# Ehrenfest's theorem and the leading deviation from the classical trajectory

**Conventions.** $H=p^2/2m+V(x)$ in one dimension, with $V$ real, smooth and time-independent. States are normalised, the expectation values written below exist, and boundary terms vanish unless they are written out. $\bar x=\langle x\rangle$, $\bar p=\langle p\rangle$, $\Delta x=x-\bar x$, $\Delta p=p-\bar p$, $\sigma^2=\langle\Delta x^2\rangle$, $\sigma_p^2=\langle\Delta p^2\rangle$. Primes on $V$ are derivatives with respect to its argument; dots are time derivatives.

## Problem 1. Equations for the centroid

Find $\dot{\bar x}$ and $\dot{\bar p}$.

**Solution.** For an operator $A$ without explicit time dependence, the Schrödinger equation gives
$$\frac{d\langle A\rangle}{dt}=\frac{i}{\hbar}\langle[H,A]\rangle .$$
From $[x,p]=i\hbar$ follow $[p^2,x]=-2i\hbar p$ and $[V,p]=i\hbar V'(x)$. Hence
$$\dot{\bar x}=\frac{\bar p}{m},\qquad \dot{\bar p}=-\langle V'(x)\rangle .$$
This is Ehrenfest's theorem. The force is averaged over the state. Newton's equation for the centroid would need $V'(\bar x)$ instead.

## Problem 2. The mean force

Expand $\langle V'(x)\rangle$ about $\bar x$, and bound the remainder when $|V''''|\le M$.

**Solution.** Taylor's theorem gives
$$V'(x)=V'(\bar x)+V''(\bar x)\Delta x+\tfrac12V'''(\bar x)\Delta x^2+\tfrac16V''''(\xi)\Delta x^3,$$
with $\xi$ between $\bar x$ and $x$. Since $\langle\Delta x\rangle=0$,
$$\dot{\bar p}=-V'(\bar x)-\tfrac12V'''(\bar x)\,\sigma^2-\rho,\qquad |\rho|\le\tfrac{M}{6}\langle|\Delta x|^3\rangle .$$

*Check.* For $V=gx^4/4$ and a Gaussian density, direct integration gives $\langle V'\rangle=g\bar x(\bar x^2+3\sigma^2)$. The second term is $\tfrac12V'''(\bar x)\sigma^2$ with $V'''=6gx$.

## Problem 3. Potentials with a Newtonian centroid

For which smooth $V$ does $m\ddot{\bar x}=-V'(\bar x)$ hold for every state?

**Solution.** By Problem 1 the condition is $\langle V'(x)\rangle=V'(\bar x)$ for every state.

*Sufficient.* If $V$ is a polynomial of degree at most two, $V'$ is affine and the condition holds.

*Necessary.* Take the packet $\phi\propto[1-(x-b)^2/w^2]^2$ for $|x-b|<w$, and zero elsewhere. It has $\bar x=b$ and $\sigma^2=w^2/11$. On its bounded support $V''''$ is bounded, so Problem 2 gives
$$\langle V'\rangle-V'(b)=\frac{w^2}{22}V'''(b)+O(w^3).$$
The left side must vanish for every $w$. Dividing by $w^2$ and letting $w\to0$ gives $V'''(b)=0$. As $b$ is arbitrary, $V$ is at most quadratic.

## Problem 4. From the force to the trajectory

Let $x_c(t)$ solve $m\ddot x_c=-V'(x_c)$ with the initial position and momentum of the centroid. Find the leading equation for $\delta=\bar x-x_c$. Solve it through order $t^4$ for a real initial wave function.

**Solution.** Let central moments of total order $j$ in $\Delta x,\Delta p$ be $O(\epsilon^j)$, let $\hbar=O(\epsilon^2)$, and keep order $\epsilon^2$ over a fixed time. Subtracting the two equations of motion gives
$$m\ddot\delta=-V''(x_c)\,\delta-\tfrac12V'''(x_c)\,\sigma^2(t),\qquad \delta(0)=\dot\delta(0)=0 .$$
The spread drives the deviation, and the local curvature of $V$ feeds it back.

The spread itself evolves. With $C=\tfrac12\langle\Delta x\Delta p+\Delta p\Delta x\rangle$,
$$\frac{d\sigma^2}{dt}=\frac{2C}{m},\qquad \dot C=\frac{\sigma_p^2}{m}-\langle\Delta x\,V'(x)\rangle=\frac{\sigma_p^2}{m}-V''(\bar x)\sigma^2+O(\epsilon^3).$$
A real initial wave function has $\bar p=C=0$. Reversing $t$ then conjugates the wave function, so $\bar x$ is even in $t$. From here on, derivatives of $V$ and the spreads without a time argument are initial values:
$$\sigma^2(t)=\sigma^2+\Big(\frac{\sigma_p^2}{m^2}-\frac{V''\sigma^2}{m}\Big)t^2+\dots,\qquad V'''(x_c)=V'''-\frac{V'V''''}{2m}t^2+\dots$$
Insert $\delta=a_2t^2+a_4t^4+O(t^6)$ and compare powers:
$$a_2=-\frac{V'''\sigma^2}{4m},\qquad a_4=\frac1{12}\left[\frac{3\sigma^2V''V'''+\sigma^2V'V''''}{4m^2}-\frac{V'''\sigma_p^2}{2m^3}\right].$$

**Reading the criterion.** Where $V'(\bar x)\ne0$, the condition $\tfrac12\sigma^2|V'''|\ll|V'|$ makes the leading force correction small at that instant. It bounds neither the remainder $\rho$ nor the deviation accumulated later: the first needs Problem 2, the second the driven equation above.

## Problem 5. The radial coordinate

Use atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$. An electron moves about a fixed point charge $+1$ with angular momentum $l$. Its reduced radial function $u(r)$ is normalised by $\int_0^\infty|u|^2dr=1$, and
$$H=-\frac12\frac{d^2}{dr^2}+V_l(r),\qquad V_l=-\frac1r+\frac{l(l+1)}{2r^2}.$$
Does the wall at $r=0$ change Ehrenfest's theorem for $p=-i\,d/dr$?

**Solution.** With $u(0)=0$, $\dot{\bar r}=\bar p$ still holds. For the momentum, $i\dot u=Hu$ and one integration by parts give
$$\dot{\bar p}=\int_0^\infty\big[(Hu)^*u'+u'^*Hu\big]dr .$$
The kinetic part of the integrand is $-\tfrac12(|u'|^2)'$ and the potential part is $V_l(|u|^2)'$. Therefore
$$\dot{\bar p}=-\langle V_l'\rangle+\tfrac12|u'(0)|^2 .$$
Regular solutions behave as $r^{l+1}$. The wall term thus vanishes for $l\ge1$ and can survive for $l=0$.

*Check.* Both stationary states below must have $\dot{\bar p}=0$. For $u=2re^{-r}$ ($l=0$), $\langle V_0'\rangle=2$ and the wall term is also 2. For $u\propto r^2e^{-r/2}$ ($l=1$), $\langle V_1'\rangle=0$ without a wall term.

## Problem 6. A radial packet with closed moments

For $l=1$ take $u=N r^ke^{-\kappa r}$ with $k>2$, and set $s=2k+1$. Find the mean force and compare it with Problem 2.

**Solution.** The density $|u|^2\propto r^{2k}e^{-2\kappa r}$ gives, through the Gamma function,
$$\bar r=\frac{s}{2\kappa},\qquad \sigma^2=\frac{\bar r^2}{s},\qquad \Big\langle\frac1r\Big\rangle=\frac{\kappa}{k},$$
$$\Big\langle\frac1{r^2}\Big\rangle=\frac{4\kappa^2}{2k(2k-1)},\qquad \Big\langle\frac1{r^3}\Big\rangle=\frac{8\kappa^3}{2k(2k-1)(2k-2)} .$$
Because $u'/u=k/r-\kappa$, also $\sigma_p^2=\kappa^2/(2k-1)$. With $V_1'=r^{-2}-2r^{-3}$,
$$\dot{\bar p}=-\Big\langle\frac1{r^2}\Big\rangle+2\Big\langle\frac1{r^3}\Big\rangle .$$
For the Coulomb part alone,
$$\bar r^2\Big\langle\frac1{r^2}\Big\rangle=\frac{s^2}{(s-1)(s-2)}=1+\frac{3\sigma^2}{\bar r^2}+O(s^{-2}).$$
Problem 2 gives the same correction: with $V'=\bar r^{-2}$ and $V'''=6\bar r^{-4}$, the ratio $\tfrac12V'''\sigma^2/V'$ equals the second term. The bound on $\rho$ does not apply here, since $V''''$ is unbounded at $r\to0$; the closed moments take its place.

## Problem 7. Radial Rydberg packet of Rb near $n=$ 60

Model the valence electron of Rb by Problem 5 with $l=1$: the ion core is a fixed point charge, and spin and quantum defects are left out. The results are those of this model. Release the packet of Problem 6, with an assumed exponent $k=$ 160, at the outer classical turning point for energy $-1/(2n^2)$. Find the force correction and the centroid's deviation after 0.1 of a classical radial period.

**Solution.**

*Position and widths.* The turning point solves $-1/(2n^2)=-1/r+1/r^2$, so
$$\bar r=n^2\Big(1+\sqrt{1-2/n^2}\Big).$$
This is 381 nm, and $\sigma=\bar r/\sqrt s$ is 21.3 nm.

*Energy content.* The mean energy is $\langle H\rangle=\tfrac12\sigma_p^2-\langle1/r\rangle+\langle1/r^2\rangle$. It corresponds to an effective quantum number $(-2\langle H\rangle)^{-1/2}=$ 60.07. The energy spread follows from
$$\frac{Hu}{u}=-\frac12\left[\Big(\frac kr-\kappa\Big)^2-\frac k{r^2}\right]-\frac1r+\frac1{r^2}.$$
Its standard deviation over $|u|^2$ is 1.70 in units of $1/n^3$, the derivative of $-1/(2n^2)$ with respect to $n$. The packet is therefore a superposition of levels around the chosen $n$.

*Force.* The derivatives at $\bar r$ are
$$V'=\frac1{\bar r^2}-\frac2{\bar r^3},\quad V''=-\frac2{\bar r^3}+\frac6{\bar r^4},\quad V'''=\frac6{\bar r^4}-\frac{24}{\bar r^5},\quad V''''=-\frac{24}{\bar r^5}+\frac{120}{\bar r^6}.$$

| Excess of the mean force over $-V'(\bar r)$, relative to $-V'(\bar r)$ | Value in % |
|---|---|
| leading term, $\tfrac12V'''\sigma^2/V'$ | 0.934 |
| closed moments of Problem 6 | 0.941 |

The correction has the sign of the attraction, so the centroid starts inward faster than the classical particle.

The exponent $k$ sets the width of the packet, and the plot shows both values of the relative force correction against it, with $n=$ 60 and the release point $\bar r$ held fixed. Both fall as $k$ grows and the packet narrows. The leading term lies clearly below the closed moments for broad packets and approaches them for narrow ones.

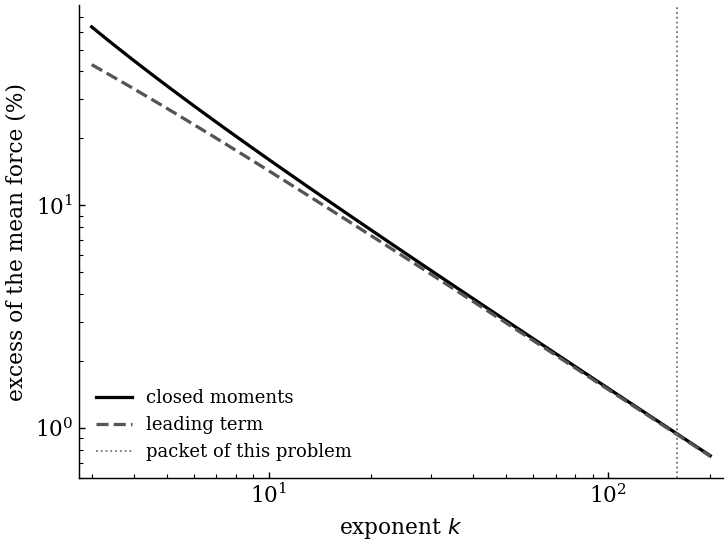

*Classical motion.* The period is $T=2\pi n^3$ in atomic units, or 32.8 ps. With $e_c=\sqrt{1-2/n^2}$, Kepler's equation counted from the outer turning point reads
$$\eta+e_c\sin\eta=\frac{2\pi t}{T},\qquad r_c=n^2(1+e_c\cos\eta).$$
At $t=$ 0.1 $T$ the classical particle has moved inward by 9.48 nm.

*Deviation.* The initial $u$ is real, so Problem 4 applies with $m=1$:

- $a_2t^2=$ −0.0878 nm;
- $a_4t^4=$ −0.00621 nm;
- sum, $\delta=$ −0.0940 nm.

The negative sign means that the centroid lies inside the classical orbit point. Through order $t^4$ and to leading order in the spreads, the deviation is 0.992 % of the classical displacement.

**Result.**
$$\dot{\bar x}=\frac{\bar p}{m},\qquad \dot{\bar p}=-\langle V'\rangle=-V'(\bar x)-\tfrac12V'''(\bar x)\sigma^2-\dots$$
The centroid obeys Newton's equation for every state if and only if $V$ is at most quadratic. Otherwise, for a narrow packet, $\tfrac12V'''\sigma^2$ drives the leading deviation through
$$m\ddot\delta+V''(x_c)\delta=-\tfrac12V'''(x_c)\sigma^2(t).$$